# Oxygen-atom loss on Al₂O₃ from half-coverage depths

## Data and question

I want two probabilities per wall collision for oxygen atoms in a slit lined with Al₂O₃: $r$ for recombination and $s$ for the growth reaction on an unreacted site. The readings below are made for this exercise and rounded as data are. The inferred probabilities therefore belong to this model slit.

Each slit starts with all its sites unreacted and receives one plasma exposure of duration $t$. The reading $x$ is the depth at which half the sites have reacted.

| Exposure $t$ (s) | Half-coverage depth $x$ (µm) |
|---:|---:|
| 10 | 31.9 |
| 20 | 43.7 |
| 40 | 57.0 |
| 80 | 69.8 |
| 160 | 81.8 |

The other inputs are:

- The standard error of each depth is $\sigma_x$ = 0.5 µm, independent from slit to slit. The exposure times carry no error.
- The slit height is $H$ = 0.50 µm, with standard error 0.01 µm, common to all slits.
- The flux of oxygen atoms onto the wall at the entrance is $J_0$ = 5 × 10¹⁸ cm⁻² s⁻¹, with relative standard error 0.10.
- The areal density of reaction sites is an assumed $N_0$ = 5 × 10¹⁴ cm⁻², with an assumed relative standard error of 0.05.

## Transport model

I use these premises:

1. The slit is much wider than $H$, and so deep that no atoms reach its far end. Both walls react alike.
2. Atoms collide with the walls and not with each other. I describe their motion by a Knudsen diffusivity $D=\bar v d/3$, with mean speed $\bar v$ and hydraulic diameter $d=2H$. Hence $D=2H\bar v/3$.
3. Loss probabilities are much smaller than 1, so the flux onto each wall is $J=n\bar v/4$ at atom density $n$.
4. The density adjusts to the walls much faster than the coverage $\theta$ changes. The entrance flux $J_0$ is constant during the exposure.
5. Recombination has the same probability $r$ on reacted and unreacted sites, and its product does not react with the walls. Each growth reaction consumes one atom and one site.

The total loss probability is $r+s(1-\theta)$. Per unit slit width, the balance between diffusion and loss on two walls is

$$HD\,\frac{\partial^2 n}{\partial x^2}=2\,[r+s(1-\theta)]\,\frac{n\bar v}{4}.$$

Inserting $D$ removes the speed:

$$\frac{\partial^2 J}{\partial x^2}=\frac{3}{4H^2}\,[r+s(1-\theta)]\,J .$$

For $s\ll r$ I drop the growth term. The solution that vanishes at great depth is

$$J=J_0e^{-x/\lambda},\qquad \lambda=\frac{2H}{\sqrt{3r}} .$$

The sites obey $N_0\,\partial\theta/\partial t=sJ(1-\theta)$. Starting from $\theta=0$, this gives

$$\theta=1-\exp\!\left(-\frac{sJ_0t}{N_0}e^{-x/\lambda}\right).$$

Half coverage requires the exponent to have magnitude $\ln2$, so

$$x=\lambda\ln\frac{sJ_0t}{N_0\ln2}=\frac{2H}{\sqrt{3r}}\ln\frac{sJ_0t}{N_0\ln2}.$$

This holds once the entrance itself has passed half coverage. Depth is linear in $\ln t$: the slope carries $r$, and the position of the line carries $s$.

## Inversion

I measure time from the geometric mean $t_g$ of the exposures and set $u_i=\ln(t_i/t_g)$, so that $\sum u_i=0$. The line is $x_i=m+\lambda u_i$. Least squares with equal weights gives

$$m=\frac15\sum_i x_i,\qquad \lambda=\frac{\sum_i u_ix_i}{\sum_i u_i^2}.$$

The two probabilities follow by inverting the slope and the depth at $t_g$:

$$r=\frac{4H^2}{3\lambda^2},\qquad s=\frac{N_0\ln2}{J_0t_g}\,e^{m/\lambda}.$$

With $t_g$ = 40 s, I get $m$ = 56.8 µm and $\lambda$ = 18.2 µm. Hence

- $r$ = 0.00101,
- $s$ = 3.96 × 10⁻⁵.

The ratio $r/s$ is 25.5, which agrees with the premise $s\ll r$.

The sum of squared residuals divided by $\sigma_x^2$ is 2.28. Five readings and two fitted parameters give it an expectation of 3 if the line and the stated errors hold.

## How the errors carry through

Write $S=\sum u_i^2$. Because the $u_i$ sum to zero, the errors of $m$ and $\lambda$ are uncorrelated:

$$\sigma_m=\frac{\sigma_x}{\sqrt5},\qquad \sigma_\lambda=\frac{\sigma_x}{\sqrt S}.$$

For small errors I differentiate the logarithms of the two inversion formulas:

$$\frac{\delta r}{r}=2\frac{\delta H}{H}-2\frac{\delta\lambda}{\lambda},$$

$$\frac{\delta s}{s}=\frac{\delta m}{\lambda}-\frac{m}{\lambda}\frac{\delta\lambda}{\lambda}+\frac{\delta N_0}{N_0}-\frac{\delta J_0}{J_0}.$$

With independent errors in the inputs, the variances are

$$\left(\frac{\sigma_r}{r}\right)^2=4\left(\frac{\sigma_H}{H}\right)^2+4\left(\frac{\sigma_\lambda}{\lambda}\right)^2,$$

$$\left(\frac{\sigma_s}{s}\right)^2=\left(\frac{\sigma_m}{\lambda}\right)^2+\left(\frac{m\sigma_\lambda}{\lambda^2}\right)^2+\left(\frac{\sigma_{N_0}}{N_0}\right)^2+\left(\frac{\sigma_{J_0}}{J_0}\right)^2.$$

| Contribution to relative standard error | In $r$ (%) | In $s$ (%) |
|---|---:|---:|
| Depth readings | 2.5 | 4.1 |
| Slit height | 4.0 | 0 |
| Entrance flux | 0 | 10 |
| Site density | 0 | 5.0 |
| Combined | 4.7 | 12 |

The slit height contributes most to the error of $r$, and the entrance flux most to that of $s$.

The factor $m/\lambda$ in the second variance is a lever arm. The fitted line reaches $x=0$ at

$$t_*=t_ge^{-m/\lambda}=\frac{N_0\ln2}{sJ_0},$$

so $m/\lambda=\ln(t_g/t_*)$. Here $t_*$ = 1.75 s, shorter than the shortest exposure. I obtain $s$ by extrapolating the line, and an error in its slope grows with the logarithmic distance from $t_g$ to $t_*$.

The five depth readings are compared with the fitted line $x=m+\lambda\ln(t/t_g)$ on a logarithmic time axis, with $m$ = 56.8 µm and $\lambda$ = 18.2 µm held fixed. The readings lie close to the line from 10 to 160 s. Below the shortest exposure the line is an extrapolation, and it reaches $x=0$ at $t_*$.

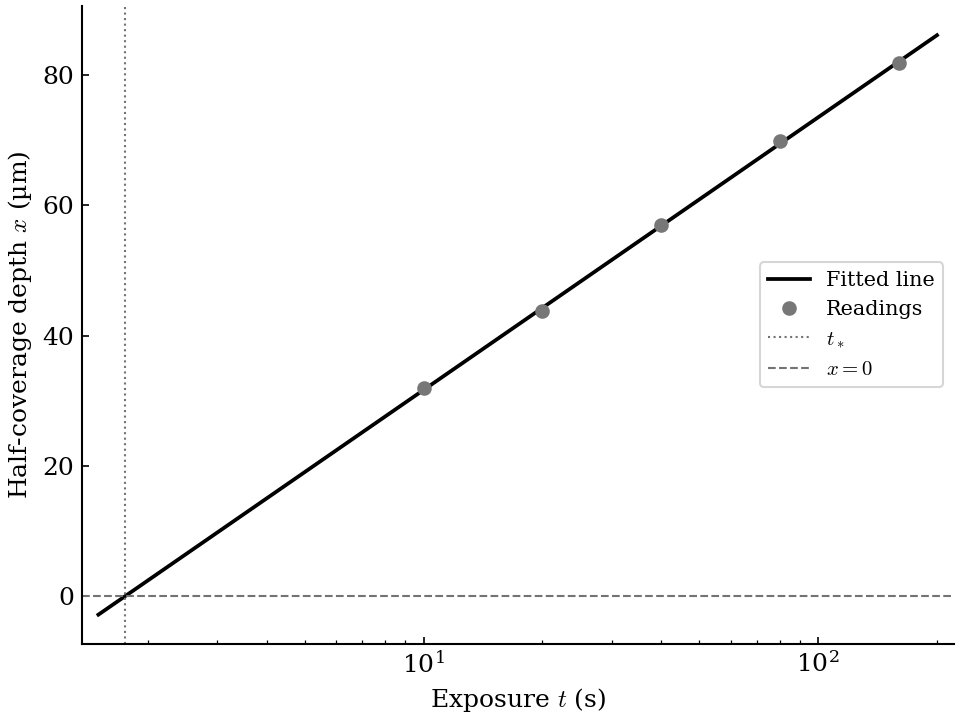

The same slope error enters both results. Their covariance is

$$\mathrm{cov}(\ln r,\ln s)=\frac{2m\sigma_\lambda^2}{\lambda^3},$$

which gives a correlation coefficient of 0.18. A slope read too small raises both $r$ and $s$.

Two common errors of the depth scale act differently. If every depth is multiplied by $1+\epsilon$, then $m/\lambda$ is unchanged: $s$ stays put and $r$ is divided by $(1+\epsilon)^2$. If every depth is shifted by $b$, then $\lambda$ is unchanged: $r$ stays put and $s$ is multiplied by $e^{b/\lambda}$.

## What the dropped growth loss does

I now keep $s(1-\theta)$ in the balance. Define the scaled cumulative dose

$$\Phi(x,t)=\frac{s}{N_0}\int_0^tJ(x,t')\,dt',\qquad \theta=1-e^{-\Phi}.$$

Since $s(1-\theta)J=N_0\,\partial\theta/\partial t$, integrating the balance over time gives

$$\frac{\partial^2\Phi}{\partial x^2}=\frac{3}{4H^2}\left[r\Phi+s(1-e^{-\Phi})\right].$$

I multiply by $2\,\partial\Phi/\partial x$ and integrate from great depth, where $\Phi$ and its slope vanish. With $q=s/r$,

$$\left(\frac{\partial\Phi}{\partial x}\right)^2=\frac{\Phi^2}{\lambda^2}[1+qg(\Phi)],\qquad g(\Phi)=\frac{2(\Phi-1+e^{-\Phi})}{\Phi^2}.$$

Half coverage lies at $\Phi=\ln2$, and the entrance has $\Phi_0=sJ_0t/N_0$. Since $\Phi$ falls with depth,

$$x=\lambda\int_{\ln2}^{\Phi_0}\frac{d\Phi}{\Phi\sqrt{1+qg(\Phi)}}=\lambda\left[\ln\frac{\Phi_0}{\ln2}-B\right],$$

$$B=\int_{\ln2}^{\Phi_0}\left[1-\frac{1}{\sqrt{1+qg(\Phi)}}\right]\frac{d\Phi}{\Phi}.$$

The numerator of $g$ is $2\int_0^\Phi(1-e^{-w})\,dw$, and $1-e^{-w}<1$ for finite $w$. Hence $g<2/\Phi$. The bracket in $B$ is at most $qg/2$, so the integrand is less than $q/\Phi^2$. The part of $B$ still missing at entrance dose $\Phi_0$ is then less than $q/\Phi_0$.

Thus $B$ tends to a constant $B_\infty$ at high dose. The local slope is

$$\frac{dx}{d\ln t}=\frac{\lambda}{\sqrt{1+qg(\Phi_0)}}\longrightarrow\lambda .$$

High doses therefore protect the inferred $r$ from growth loss. The constant offset remains, and a logarithmic fit at high dose returns $s\,e^{-B_\infty}$ in place of $s$.

## Corrected estimates

To remove this bias at the actual doses, I compute $B_i$ from the first estimates, replace each reading by $x_i+\lambda B_i$, and fit the line again. A second pass changes both probabilities by less than 0.200 %. The corrected values are

- $r$ = 0.00100,
- $s$ = 4.03 × 10⁻⁵.

The full integral with these values gives the last column below.

| $t$ (s) | Reading (µm) | Logarithmic fit (µm) | With growth loss (µm) |
|---:|---:|---:|---:|
| 10 | 31.9 | 31.7 | 31.7 |
| 20 | 43.7 | 44.2 | 44.2 |
| 40 | 57.0 | 56.8 | 56.8 |
| 80 | 69.8 | 69.4 | 69.4 |
| 160 | 81.8 | 82.0 | 82.0 |

The correction moves $r$ by −0.56 % and $s$ by 1.7 %. Each shift is smaller in magnitude than the error from the depth readings alone.

My result from the logarithmic law, with combined standard errors, is $r$ = 0.00101 ± 4.8 × 10⁻⁵ and $s$ = 3.96 × 10⁻⁵ ± 4.7 × 10⁻⁶. Growth loss shifts the central values to the corrected pair above.